\section{Thermal stress in a cross-oriented tin bicrystal}

\subsection{Geometry, conventions and statement}

Two flat tin grains of equal thickness $h$ are bonded over the plane $z=0$. Lamella 1 fills $0<z<h$ and lamella 2 fills $-h<z<0$. Each grain is modelled as a tetragonal crystal with expansion coefficient $\alpha_c$ along its $c$ axis and $\alpha_a$ along every direction normal to it. The $c$ axis of lamella 1 lies along $x$, that of lamella 2 along $y$. In each lamella the other in-plane direction is a crystal $a$ axis, and so is the normal $z$. The pair models two neighbouring grains of an interlaced region in a small tin--silver--copper (SAC) joint.

Tensile stress and extension are positive. The temperature change is $\Delta T=T-T_0$, where $T_0$ is the temperature at which both lamellae are free of stress, so cooling has $\Delta T<0$. The compliances $s_{ij}$ refer to the crystal axes, with index 3 for $c$ and indices 1 and 2 for the two $a$ axes. For normal stresses $\sigma_c$ (along $c$), $\sigma_a$ (along the in-plane $a$ axis) and $\sigma_n$ (along the lamella normal), the total strains of a grain are
\begin{equation}
\begin{aligned}
\varepsilon_c&=\alpha_c\Delta T+s_{33}\sigma_c+s_{13}\sigma_a+s_{13}\sigma_n,\\
\varepsilon_a&=\alpha_a\Delta T+s_{13}\sigma_c+s_{11}\sigma_a+s_{12}\sigma_n,\\
\varepsilon_n&=\alpha_a\Delta T+s_{13}\sigma_c+s_{12}\sigma_a+s_{11}\sigma_n .
\end{aligned}
\label{eq:hooke}
\end{equation}
Expansion coefficients and compliances are taken as constant between $T_0$ and $T$. The compliance matrix is positive definite, which is the condition for a stable elastic solid.

The bond forbids slip, and the pair stays flat. Absence of outer load means here that the resultant in-plane force on each lateral edge, summed over both lamellae, is zero and that the faces $z=\pm h$ are free of traction. The couples that hold the pair flat are computed below. The stress is sought in the interior of the lamellae, where it is taken as uniform within each of them.

With the abbreviations
\begin{equation}
\delta=(\alpha_c-\alpha_a)\Delta T,\qquad S=s_{11}+s_{33}-2s_{13},
\label{eq:abbr}
\end{equation}
the result to be derived is
\begin{equation}
\sigma_c=-\frac{\delta}{S}
=-\frac{(\alpha_c-\alpha_a)\,\Delta T}{s_{11}+s_{33}-2s_{13}},
\qquad \sigma_a=-\sigma_c ,
\label{eq:result}
\end{equation}
in both lamellae, each referred to its own crystal axes.

\subsection{First derivation: force balance and compatibility}

The first route solves for the stresses directly. The faces $z=\pm h$ carry no traction, so $\sigma_z$, $\tau_{xz}$ and $\tau_{yz}$ vanish there. Since the stress is uniform within each lamella, these three components vanish throughout the pair, and $\sigma_n=0$ in Eq.~\eqref{eq:hooke}.

The in-plane shear also vanishes. Thermal expansion produces no shear strain in axes parallel to the crystal axes. The bond gives both lamellae the same shear strain $\gamma_{xy}$, and both have the shear compliance $s_{44}$ for this plane, because it contains $c$ and $a$ in either lamella. Hence both carry $\tau_{xy}=\gamma_{xy}/s_{44}$. Zero resultant shear force requires $2h\gamma_{xy}/s_{44}=0$, so $\gamma_{xy}=0$ and $\tau_{xy}=0$.

Let $X$ and $Y$ denote the stresses $\sigma_x$ and $\sigma_y$ in lamella 1. Zero resultant normal force across the thickness gives
\begin{equation}
h\sigma_x^{(1)}+h\sigma_x^{(2)}=0,\qquad
h\sigma_y^{(1)}+h\sigma_y^{(2)}=0,
\label{eq:balance}
\end{equation}
so lamella 2 carries $-X$ along $x$ and $-Y$ along $y$. In lamella 1 the $c$ axis is along $x$, and in lamella 2 it is along $y$. Equation~\eqref{eq:hooke} therefore gives
\begin{equation}
\begin{aligned}
\varepsilon_x^{(1)}&=\alpha_c\Delta T+s_{33}X+s_{13}Y,&
\varepsilon_y^{(1)}&=\alpha_a\Delta T+s_{13}X+s_{11}Y,\\
\varepsilon_x^{(2)}&=\alpha_a\Delta T-s_{11}X-s_{13}Y,&
\varepsilon_y^{(2)}&=\alpha_c\Delta T-s_{13}X-s_{33}Y .
\end{aligned}
\label{eq:strains}
\end{equation}

A flat pair without slip has the same in-plane strain in both lamellae. Equating the strains along $x$, and then those along $y$, yields
\begin{equation}
\begin{aligned}
(s_{11}+s_{33})X+2s_{13}Y&=-\delta,\\
2s_{13}X+(s_{11}+s_{33})Y&=+\delta .
\end{aligned}
\label{eq:pair}
\end{equation}
The sum and the difference of these two equations are
\begin{equation}
(s_{11}+s_{33}+2s_{13})(X+Y)=0,\qquad
(s_{11}+s_{33}-2s_{13})(X-Y)=-2\delta .
\label{eq:modes}
\end{equation}

Neither bracket can vanish. Positive definiteness requires $s_{33}p^2+2s_{13}pq+s_{11}q^2>0$ for every pair $(p,q)\neq(0,0)$. The choice $p=q=1$ shows that the first bracket is positive, and $p=1$, $q=-1$ shows the same for the second, which is $S$. Therefore
\begin{equation}
Y=-X,\qquad X=-\frac{\delta}{S}.
\label{eq:solution1}
\end{equation}
In lamella 1, $X$ acts along $c$ and $Y$ along the in-plane $a$ axis. In lamella 2 the stress along $c$ is $-Y=X$, and the stress along the in-plane $a$ axis is $-X$. This is Eq.~\eqref{eq:result}.

Substitution into Eq.~\eqref{eq:strains} gives the strain of the bonded pair,
\begin{equation}
\varepsilon_x=\varepsilon_y=\bar\varepsilon
=\frac{(s_{11}-s_{13})\alpha_c+(s_{33}-s_{13})\alpha_a}{S}\,\Delta T .
\label{eq:common}
\end{equation}
The pair thus expands equally along $x$ and $y$, although each lamella on its own does not. The elastic strains of a lamella along $c$ and $a$ must then differ by $-\delta$. Under the stresses $\sigma_c$ and $-\sigma_c$ they differ by $S\sigma_c$, which explains why the combination $S$ governs the stress.

\subsection{Second derivation: minimum of the elastic energy}

The second route uses strains as variables and imposes neither force balance nor a vanishing normal stress. Both follow from the minimum of the potential energy.

Let $e_c$, $e_a$ and $e_n$ be the elastic strains of a grain, that is, the total strains less the thermal strains. The elastic energy per volume is a positive definite quadratic form in the elastic strains, and its derivative with respect to each strain is the conjugate stress. In the chosen axes the shear strains enter through separate positive squares. They have no thermal part, so zero shear strain is compatible with the bond and gives the least energy. The normal strains remain.

The normal strain $e_n$ of each lamella is free, because the faces are free and the bond restricts the in-plane strains alone. Minimisation over $e_n$ at fixed $e_c$ and $e_a$ sets the conjugate stress $\sigma_n$ to zero. The relation between the remaining stresses and strains is then
\begin{equation}
\begin{pmatrix}e_c\\ e_a\end{pmatrix}
=\begin{pmatrix}s_{33}&s_{13}\\ s_{13}&s_{11}\end{pmatrix}
\begin{pmatrix}\sigma_c\\ \sigma_a\end{pmatrix}.
\label{eq:block}
\end{equation}
Let $D=s_{11}s_{33}-s_{13}^2$, which is positive as the determinant of a positive definite block. Inversion of Eq.~\eqref{eq:block} and insertion into $w=\tfrac12(\sigma_ce_c+\sigma_ae_a)$ give the reduced energy density
\begin{equation}
w(e_c,e_a)=\frac{s_{11}e_c^2-2s_{13}e_ce_a+s_{33}e_a^2}{2D}.
\label{eq:w}
\end{equation}

The flat bonded pair has common total strains $\varepsilon_x$ and $\varepsilon_y$. Its energy per area is
\begin{equation}
U=h\,w(\varepsilon_x-\alpha_c\Delta T,\;\varepsilon_y-\alpha_a\Delta T)
+h\,w(\varepsilon_y-\alpha_c\Delta T,\;\varepsilon_x-\alpha_a\Delta T).
\label{eq:U}
\end{equation}
No load term is added. An edge traction with zero resultant does no work in a displacement that is the same at all depths, and the couples that keep the pair flat do no work because the curvature stays zero.

The function $U$ is a strictly convex quadratic function of $\varepsilon_x$ and $\varepsilon_y$, since $w$ is positive definite. It therefore has one minimum. Exchange of $\varepsilon_x$ and $\varepsilon_y$ swaps the two terms in Eq.~\eqref{eq:U} and leaves $U$ unchanged. If the minimum lay at unequal strains, the exchanged strains would be a second minimum. Hence $\varepsilon_x=\varepsilon_y=\bar\varepsilon$ at the minimum.

Along this line, let $p=\bar\varepsilon-\alpha_c\Delta T$ be the elastic strain along $c$. The elastic strain along $a$ is $\bar\varepsilon-\alpha_a\Delta T=p+\delta$, and
\begin{equation}
\frac{U}{h}=\frac{s_{11}p^2-2s_{13}p(p+\delta)+s_{33}(p+\delta)^2}{D}.
\label{eq:Up}
\end{equation}
The derivative with respect to $p$ vanishes when
\begin{equation}
s_{11}p-s_{13}(2p+\delta)+s_{33}(p+\delta)=0 .
\label{eq:stationary}
\end{equation}
Collecting the terms in $p$ gives $Sp=-(s_{33}-s_{13})\delta$, so that
\begin{equation}
e_c=p=-\frac{s_{33}-s_{13}}{S}\,\delta,\qquad
e_a=p+\delta=\frac{s_{11}-s_{13}}{S}\,\delta .
\label{eq:elastic}
\end{equation}

The stresses are the derivatives of $w$. Along $c$,
\begin{equation}
\begin{aligned}
\sigma_c=\frac{\partial w}{\partial e_c}
&=\frac{s_{11}e_c-s_{13}e_a}{D}\\
&=-\frac{\delta}{S}\,
\frac{s_{11}(s_{33}-s_{13})+s_{13}(s_{11}-s_{13})}{D}
=-\frac{\delta}{S},
\end{aligned}
\label{eq:sigc}
\end{equation}
because the last numerator equals $s_{11}s_{33}-s_{13}^2=D$. Along the in-plane $a$ axis,
\begin{equation}
\begin{aligned}
\sigma_a=\frac{\partial w}{\partial e_a}
&=\frac{s_{33}e_a-s_{13}e_c}{D}\\
&=\frac{\delta}{S}\,
\frac{s_{33}(s_{11}-s_{13})+s_{13}(s_{33}-s_{13})}{D}
=+\frac{\delta}{S}.
\end{aligned}
\label{eq:siga}
\end{equation}
This again is Eq.~\eqref{eq:result}. The energy left in the pair follows from $2w=\sigma_ce_c+\sigma_ae_a$:
\begin{equation}
\frac{U_{\min}}{h}=-\frac{\delta}{S}\,p+\frac{\delta}{S}(p+\delta)
=\frac{\delta^2}{S}.
\label{eq:Umin}
\end{equation}
The total thickness is $2h$, so the mean stored energy per volume is $\delta^2/(2S)$.

\subsection{What each route assumes}

Both routes share these premises:
\begin{itemize}
\item The grains are tetragonal and linearly elastic, with constant coefficients and a common stress-free temperature $T_0$. Plastic flow and creep are excluded.
\item The lamellae have equal thickness, and their in-plane axes are $c$ and $a$, crossed at $90^\circ$.
\item The bond does not slip, the pair stays flat, and the strain is uniform within each lamella.
\end{itemize}

The first route assumes static equilibrium in the form of zero resultant edge forces and traction-free faces. It takes the equality of the two off-diagonal compliances in Eq.~\eqref{eq:hooke} as part of the constitutive law. Positive definiteness enters when the brackets in Eq.~\eqref{eq:modes} are divided out. The equality of $\varepsilon_x$ and $\varepsilon_y$ is an outcome of this route.

The second route assumes that an elastic energy function exists and that the equilibrium state minimises the potential energy among flat, uniformly strained states. The existence of the energy function implies the equality of the off-diagonal compliances, since both are the same mixed second derivative of the complementary energy. Positive definiteness makes the minimum unique. Force balance is an outcome: differentiation of Eq.~\eqref{eq:U} gives
\begin{equation}
\frac{\partial U}{\partial\varepsilon_x}=h\bigl(\sigma_x^{(1)}+\sigma_x^{(2)}\bigr),
\label{eq:virtual}
\end{equation}
which vanishes at the minimum, and likewise for $y$.

The premise of flatness has a mechanical price in a two-layer pair. With $\sigma_x=\sigma_c$ for $z>0$ and $\sigma_x=-\sigma_c$ for $z<0$, the couple per edge length is
\begin{equation}
M_x=\int_{-h}^{h}\sigma_x z\,dz=\sigma_ch^2,\qquad M_y=-\sigma_ch^2 .
\label{eq:couple}
\end{equation}
The constraint against bending must supply these couples. They vanish in an interlaced sandwich in which lamella 2, of thickness $h$, lies between two outer layers of thickness $h/2$ that have the orientation of lamella 1. There the stress is an even function of the distance from the midplane, so its first moment is zero. Each orientation still has total thickness $h$, which leaves Eqs.~\eqref{eq:balance} and \eqref{eq:U} unchanged. The sandwich therefore carries the stress of Eq.~\eqref{eq:result} and is flat without outer couples.

\subsection{A model joint cooled from $100\,^\circ$C to $25\,^\circ$C}

The model joint is free of stress at $100\,^\circ$C and is cooled to $25\,^\circ$C, so $\Delta T=-75$~K. Its grains have the assumed expansion coefficients $\alpha_c=30$ and $\alpha_a=15$~$\mu$m\,m$^{-1}$\,K$^{-1}$. The assumed compliances are $s_{11}=0.04$, $s_{33}=0.015$, $s_{13}=-0.005$ and $s_{12}=-0.03$~GPa$^{-1}$. These values form a positive definite compliance matrix for the normal stresses. The numbers below belong to this model and are not measured properties of tin.

Equation~\eqref{eq:abbr} gives $S=0.0650$~GPa$^{-1}$, and Eq.~\eqref{eq:common} gives a common strain of $-0.190\,\%$. The state of each lamella in its own crystal axes is as follows.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & along $c$ & along in-plane $a$\\
\hline
Free thermal strain (\%) & $-0.225$ & $-0.113$\\
Elastic strain (\%) & $0.0346$ & $-0.0779$\\
Stress (MPa) & $17.3$ & $-17.3$\\
\hline
\end{tabular}
\end{center}

The signs follow from $\alpha_c>\alpha_a$ in the model. On cooling, a free grain would shrink more along $c$ than along $a$. The neighbour, which has its $a$ axis in that direction, holds it back, so the stress along $c$ is tensile and the stress along the in-plane $a$ axis is compressive. The mean stored energy is $9.74$~kJ\,m$^{-3}$.

The minimisation of Eq.~\eqref{eq:Up} over the common strain is shown for this model joint, with the mean stored energy per volume $U/(2h)$ plotted against $\varepsilon_x=\varepsilon_y$ at fixed $\Delta T=-75$~K and the compliances above. The minimum lies between the two free thermal strains, closer to the one along $c$. The energy stays above zero there, because no common strain can equal both free strains at once.

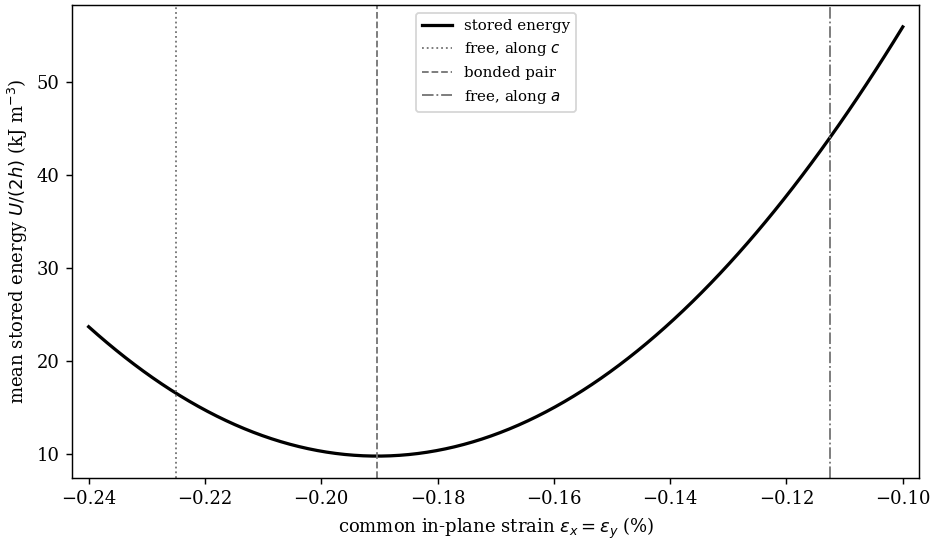

On a plane that contains $z$ and whose normal makes the angle $\theta$ with the $c$ axis of a lamella, the normal and shear stresses are
\begin{equation}
\sigma_\theta=\sigma_c\cos2\theta,\qquad
\tau_\theta=-\sigma_c\sin2\theta .
\label{eq:resolved}
\end{equation}
At $\theta=45^\circ$ the normal stress is zero and the shear stress has the magnitude $|\sigma_c|$, here $17.3$~MPa. The in-plane state of each lamella is thus a pure shear, although the joint as a whole carries no resultant force.